# Which monopole charge fixes the number of Fermi arcs at a fourfold node?

I am studying surface conduction in narrow RhSi lines. With spin–orbit coupling included, I model the fourfold node by

$$H(\mathbf k)=\hbar v\,\mathbf k\cdot\mathbf J ,$$

where $\mathbf J$ contains the spin-3/2 matrices and $\mathbf k$ is measured from the node. My Fermi level lies slightly above the node, so two of the four bands form pockets. What is the monopole charge of each band? Do I count arcs from the charge of one pocket, or from a sum over bands? And how large must a loop around the projected node be before the count makes sense?

---

## Answer

Sum over the filled bands. The band of helicity $m$ has Chern number $-2m$. If the lowest $n$ of the $2j+1$ bands are filled on a sphere around the node, their total charge for $v>0$ is

$$C^{(n)}=n(2j+1-n).$$

For your node $j=3/2$ and $n=2$, so the charge is 4 and a net number of four arcs leaves the projected node. The loop must enclose the projection of the larger pocket. Here is the derivation.

### 1. Premises and conventions

- The matrices are dimensionless, with $[J_x,J_y]=iJ_z$ and cyclic permutations. The velocity $v$ is positive until stated otherwise, and energies are measured from the node.
- For a normalised band state $|u\rangle$, the Berry connection and curvature are
$$\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle,\qquad \boldsymbol\Omega=\nabla_{\mathbf k}\times\mathbf A .$$
- The Chern number on a closed surface $S$ is
$$C=\frac1{2\pi}\oint_S\boldsymbol\Omega\cdot d\mathbf S ,$$
with the normal pointing outward. On a sphere around a node, this is the monopole charge.
- The surface of the crystal is clean and periodic, so the momentum $\mathbf k_\parallel$ along it is conserved.

### 2. The bands

Fix a point $\mathbf k\neq0$. Choose a right-handed orthonormal frame $\mathbf e_1,\mathbf e_2,\mathbf e_3$ with $\mathbf e_3=\mathbf k/k$, and write $J_a=\mathbf e_a\cdot\mathbf J$. The commutation relations keep their form under rotation, so $[J_1,J_2]=iJ_3$. At this point

$$H=\hbar vk\,J_3 .$$

The eigenvalues of $J_3$ are $m=-j,-j+1,\dots,j$, and therefore

$$E_m=\hbar vk\,m .$$

The number $m$ is the helicity, the projection of the pseudospin on the direction of $\mathbf k$. Neighbouring bands are separated by $\hbar vk$, so each band is nondegenerate on any sphere around the node.

### 3. Curvature of one band

The flux through a sphere needs the radial component of the curvature. From the definition,

$$\boldsymbol\Omega_m\cdot\mathbf e_3
=i\big(\langle\partial_1u_m|\partial_2u_m\rangle-\langle\partial_2u_m|\partial_1u_m\rangle\big).$$

Insert a complete set of states $|u_l\rangle$ between the two derivatives. The term $l=m$ drops out: normalisation makes each $\langle u_m|\partial_au_m\rangle$ imaginary, so this term is the same in both products and cancels.

For $l\neq m$, differentiate $H|u_m\rangle=E_m|u_m\rangle$ and project on $\langle u_l|$:

$$\langle u_l|\partial_au_m\rangle=\frac{\langle u_l|\partial_aH|u_m\rangle}{E_m-E_l}.$$

The curvature becomes

$$\boldsymbol\Omega_m\cdot\mathbf e_3
=i\sum_{l\ne m}\frac{\langle m|\partial_1H|l\rangle\langle l|\partial_2H|m\rangle-\langle m|\partial_2H|l\rangle\langle l|\partial_1H|m\rangle}{(E_m-E_l)^2}.$$

Now use the node Hamiltonian, for which $\partial_aH=\hbar vJ_a$. Since $J_1$ and $J_2$ are combinations of the ladder operators $J_\pm=J_1\pm iJ_2$, they connect $m$ to $m\pm1$ alone. Each nonzero term thus has the denominator $(\hbar vk)^2$. The diagonal elements of $J_1$ and $J_2$ vanish, so the sum may be extended to all $l$ and completeness removes it:

$$\boldsymbol\Omega_m\cdot\mathbf e_3
=\frac{i}{k^2}\langle m|[J_1,J_2]|m\rangle
=\frac{i}{k^2}\,(im)=-\frac{m}{k^2}.$$

This value is the same in every direction. Multiplication by the area $4\pi k^2$ and division by $2\pi$ give

$$\boxed{C_m=-2m}$$

The magnitude is $2|m|$. For spin 3/2, the bands in ascending energy have charges $3,1,-1,-3$. No choice of phase for the states entered the final expression, so no Dirac string has to be handled.

### 4. Charge of a filled set

For the lowest $n$ bands, the helicities are $-j+r$ with $r=0,\dots,n-1$. Their charges add to

$$C^{(n)}=\sum_{r=0}^{n-1}2(j-r)=2jn-n(n-1)=n(2j+1-n).$$

For $j=3/2$ this gives:

| Filled bands $n$ | Gap above helicity | Total charge |
|---|---|---|
| 1 | $-3/2$ | 3 |
| 2 | $-1/2$ | 4 |
| 3 | $1/2$ | 3 |
| 4 | none within the node | 0 |

If $v<0$, the energy order is reversed while the state of given $m$, and hence $C_m$, stays the same. The lowest $n$ bands then have helicities $j,j-1,\dots$, and the total changes sign.

**A second route to the same sum.** Add the curvature formula of section 3 over the filled bands. Exchanging the labels $m$ and $l$ reverses the sign of a term, so pairs with both members filled cancel. What remains are pairs of one filled and one empty band. Because $J_1$ and $J_2$ connect neighbours alone, a single pair survives: the highest filled helicity $\mu=-j+n-1$ and the lowest empty one, $\mu+1$.

With $c=\langle\mu+1|J_+|\mu\rangle$ taken real, the needed elements are

$$\langle\mu|J_1|\mu+1\rangle=\frac c2,\qquad \langle\mu+1|J_2|\mu\rangle=-\frac{ic}{2}.$$

Their product is $-ic^2/4$, and the term with $J_1$ and $J_2$ exchanged is its complex conjugate. The radial curvature of the filled set is therefore

$$\frac{i}{k^2}\left(-\frac{ic^2}{4}-\frac{ic^2}{4}\right)=\frac{c^2}{2k^2},$$

and its charge is

$$C^{(n)}=c^2=j(j+1)-\mu(\mu+1)=(j-\mu)(j+\mu+1)=n(2j+1-n).$$

The charge of the filled set is the squared ladder element across the gap.

### 5. Why the sum belongs to the gap

For a filled set, use the summed connection $\mathbf A=i\sum_m\langle u_m|\nabla u_m\rangle$. A smooth unitary change $U(\mathbf k)$ of the basis within the filled space adds

$$i\,\mathrm{Tr}(U^\dagger\nabla U)=-\nabla\arg\det U .$$

This is a gradient, so the summed curvature depends on the filled space and not on the basis chosen in it.

Wherever the gap above the filled set is open, that space has a smooth local basis. There the summed curvature is a curl, and its divergence vanishes. Two consequences follow.

1. Crossings among the filled bands do not act as sources. Sources can sit only where the highest filled and the lowest empty band touch.
2. Chern's theorem makes the flux through a closed surface an integer multiple of $2\pi$. A continuous change of $H$ that keeps this gap open on the surface changes the flux continuously, so the integer stays fixed. Anisotropic terms that meet this condition leave the charge 4 in place.

The crystal may also have filled bands below the four bands of the node. If a gap separates them from these four throughout the ball inside the sphere, their summed curvature has no source in the ball. They add zero to the charge.

### 6. From the sphere to the surface

Take a small closed loop $\ell$ in the surface Brillouin zone around the projection of the node. Over each point of $\ell$, let the momentum $k_\perp$ normal to the surface run through its full period. The result is a tube whose ends are identified, which is a torus.

Assume the following:

- The Fermi level lies in the gap above the filled set everywhere on this torus.
- Inside the tube, the highest filled and lowest empty bands touch at the one node alone.
- The bulk states at the Fermi level inside the tube are those of the node's own pockets.

Between the small sphere and the torus, the summed curvature has no divergence. Gauss's theorem then gives

$$C_{\rm torus}=C^{(n)} .$$

The linear node shows how the flux reaches the wall. For $j=3/2$ and $n=2$, the filled set has the radial field $2/k^2$. Through an infinitely long tube of radius $q$ it sends

$$\frac1{2\pi}\int_{-\infty}^{\infty}\frac{2q}{(q^2+k_\perp^2)^{3/2}}\,2\pi q\,dk_\perp=4 .$$

On the torus, the position $s$ along $\ell$ and the momentum $k_\perp$ act as the two momenta of a two-dimensional insulator. Cutting the crystal at the surface gives this insulator an edge, with $s$ as the conserved edge momentum. The bulk–boundary correspondence for a gapped two-dimensional system says that edge branches crossing the Fermi level upward, minus those crossing downward, number $|C_{\rm torus}|$ in magnitude as $s$ runs once around $\ell$.

Each such crossing is a point where a surface Fermi contour cuts the loop. To turn signs into directions, orient every contour so that the filled side of its surface band lies on its left. Traverse $\ell$ counterclockwise. Where a contour leaves the loop, the counterclockwise direction points to its left, towards filled states, so the surface energy falls with $s$. Where a contour enters, the surface energy rises. Hence

$$\boxed{\,|N_{\rm out}-N_{\rm in}|=|C^{(n)}|=n(2j+1-n)\,}$$

A contour that passes through the loop contributes one entry and one exit, which cancel. A closed contour inside the loop contributes nothing. The net count therefore comes from contours that end inside, and a contour can end only where it merges with bulk states at the Fermi level. By the third assumption, these are the pockets of the node. The result fixes the net number of arcs attached to them; the total number of contours cutting the loop is at least as large.

If several nodes project inside $\ell$, Gauss's theorem replaces $C^{(n)}$ by the sum of their charges.

### 7. Which pocket, and which loop?

Let the Fermi level lie at $\delta>0$ above the node. The two bands of positive helicity cross it at

$$k_m=\frac{\delta}{\hbar vm},\qquad k_{1/2}=\frac{2\delta}{\hbar v},\qquad k_{3/2}=\frac{2\delta}{3\hbar v}.$$

The outer pocket belongs to $m=1/2$. On a sphere with radius between $k_{3/2}$ and $k_{1/2}$, three bands are filled and their charge is 3. This number cannot be used to count arcs. A tube of radius $q<k_{1/2}$ contains points with

$$k_\perp^2=k_{1/2}^2-q^2 ,$$

and there it cuts the outer pocket. The first assumption of section 6 fails.

For a valid loop, note that points on the tube satisfy $k\ge q$. In the linear region, the lowest empty band then has energy at least $\hbar vq/2$, and the highest filled band has energy at most $-\hbar vq/2$. The Fermi level lies between them if

$$q>\frac{2\delta}{\hbar v}=k_{1/2}.$$

Two bands of the node are filled on such a tube. The charge that counts is $C^{(2)}=4$, neither the charge $-1$ of the outer pocket's band nor the 3 found between the pockets.

### 8. Numerical illustration for the spin-3/2 node

Take your node as an isotropic model with an assumed velocity of 3 × 10⁵ m/s and an assumed Fermi level 40 meV above the node. These parameters define the model; the momenta below are not measured properties of RhSi.

The pocket radii are

- inner pocket, $m=3/2$: 0.0135 Å⁻¹
- outer pocket, $m=1/2$: 0.0405 Å⁻¹

Choose a circular loop of radius 0.08 Å⁻¹ around the projected node. It encloses both pockets. In the linear region of the tube above it, the lowest empty band starts at 79.0 meV, which is above the Fermi level. Let the rest of the tube and its interior satisfy the assumptions of section 6.

The plot below shows the energy of the lowest empty band, $m=1/2$, along tubes of three radii $q$, with the velocity fixed at 3 × 10⁵ m/s and the Fermi level at 40 meV. For the chosen loop the band stays above the Fermi level, and at $q=k_{1/2}$ it just touches it. A loop of radius 0.02 Å⁻¹ is too small, because its tube cuts the outer pocket at $|k_\perp|=$ 0.0352 Å⁻¹.

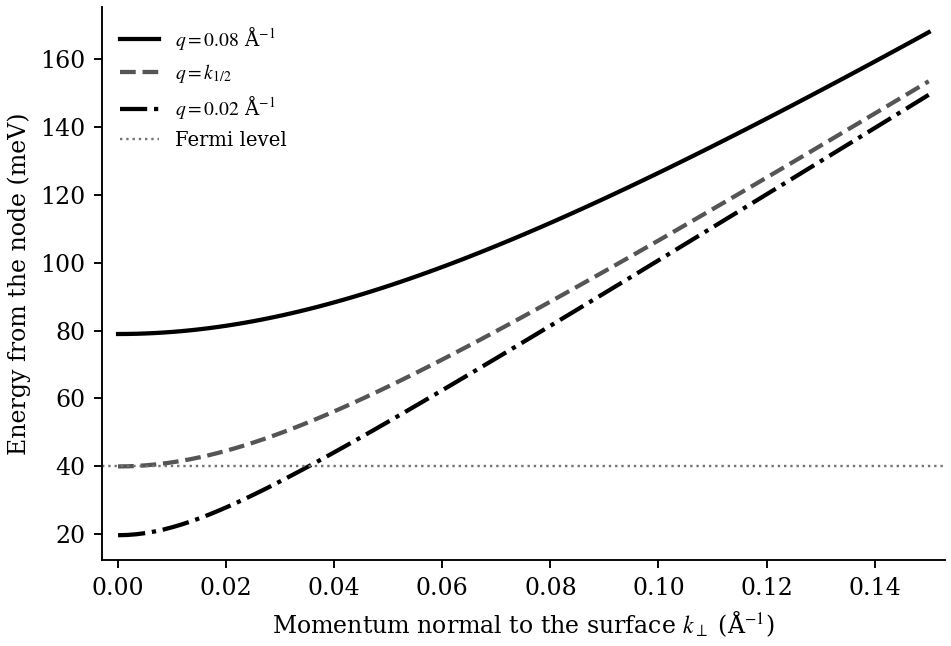

The two filled bands of the node have helicities $-3/2$ and $-1/2$, so

$$C^{(2)}=3+1=4 .$$

A net number of **four Fermi arcs** leaves the projected node of this model.